Dear colleague,

The thickness of your solder disc controls its creep rate far more strongly than a bar test suggests. Let the disc have radius R and thickness h, and let x = h/R. The pads are rigid and do not slip, and they carry a mean tensile stress σ. The solder is incompressible and isotropic, with shear creep rate Bτⁿ and n ≥ 1. I omit inertia, surface tension, cavities and ambient pressure.

DIMENSIONS
Write B = γ₀/τ₀ⁿ, with γ₀ the shear rate at shear stress τ₀. The thickness strain rate ε̇ = (dh/dt)/h must then be

ε̇ = Bσⁿ f(x, n).

Doubling the load multiplies the rate by 2ⁿ at every load, so this law has no crossover in stress.

THIN DISC, x ≪ 1
Measure z from the midplane. With pressure gradient G = dp/dr, force balance gives τ = Gz. Integrating the shear rate from the pad, for 0 ≤ z ≤ h/2,

u = −BGⁿ[(h/2)^(n+1) − z^(n+1)]/(n+1).

Volume conservation, rhε̇/2 = −∫u dz over the full thickness, gives

Gⁿ = (n+2)rε̇/[2B(h/2)^(n+1)].

Hence G grows as r^(1/n). With p = 0 at the rim, σ = (1/R²)∫r²G dr = nR G(R)/(3n+1), and so

ε̇ = [2B/((n+2)R)] (h/2)^(n+1) [(3n+1)σ/(nR)]ⁿ.

Thus f ∝ x^(n+1).

TALL JOINT, x ≫ 1
Take uniform uniaxial tension and the von Mises form of the creep law. Then √3 ε̇ = B(σ/√3)ⁿ, so f = 3^(−(n+1)/2). The two asymptotes cross at

x_c = (2/√3){[(n+2)/2][n/(3n+1)]ⁿ}^(1/(n+1)).

CORRECTIONS IN x, FOR n = 1
Let horizontal planes stay plane, with axial strain rate g(z) and radial velocity −rg/2. The squared shear rate, averaged over the area, is 3g² + R²g′²/8. Minimising the dissipation with g = 0 at the pads gives g ∝ 1 − cosh(2√6 z/R)/cosh(√6 x), and

f = (1/3)[1 − tanh(√6 x)/(√6 x)].

Small x: f = (2/3)x²(1 − 12x²/5 + …).
Large x: f = (1/3)(1 − 1/(√6 x) + …).

By the minimum-dissipation theorem this f is a lower bound. The corrections belong to the bound; freeing the planes can raise the rate but not lower it.

CORRECTIONS IN n, THIN DISC
Near n = 1: f = (2/3)x²[1 + (n−1)(ln 2x − 7/12) + …].
For n → ∞ at fixed ε̇/γ₀:
σ = (2τ₀/3x){1 + (1/n)[ln(nε̇/(xγ₀)) − 1/3] + …}.
I use an expansion, in x or in n, only while its first correction is below one in magnitude.

YOUR JOINT
I treat the Sn-Bi disc as a model solder with assumed n = 3, τ₀ = 10 MPa and γ₀ = 10⁻⁴ s⁻¹. Take R = 0.5 mm, h = 0.05 mm and a steady heat-sink pull of 2 N on this joint.

Mean stress: 2.55 MPa
x: 0.100; crossover x_c: 0.589
Thin-disc rate: 1.53 × 10⁻¹⁰ s⁻¹
Uniaxial rate at the same stress: 1.83 × 10⁻⁷ s⁻¹
Ratio, uniaxial to thin-disc: 1200

The joint lies on the thin side of x_c. Both corrections in n exceed one in magnitude, so use the full thin-disc formula. In it, doubling h at fixed R and load multiplies the rate by 16.

Thickness h is varied in the figure, with R = 0.5 mm, the pull of 2 N, n = 3, τ₀ = 10 MPa and γ₀ = 10⁻⁴ s⁻¹ held fixed. The thin-disc asymptote climbs steeply with h while the uniaxial one stays level, and they cross at h = 0.294 mm, to the right of your joint. These are the two limiting laws only, so their crossing marks the change of regime and does not give the actual rate there.

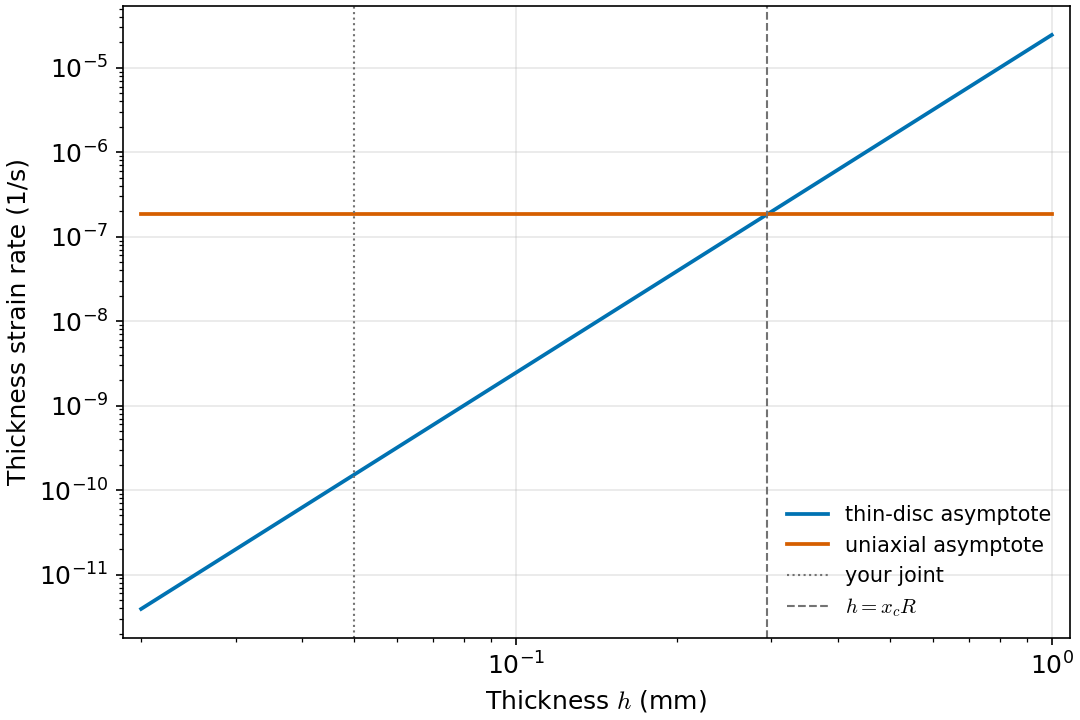

With best wishes,
your theorist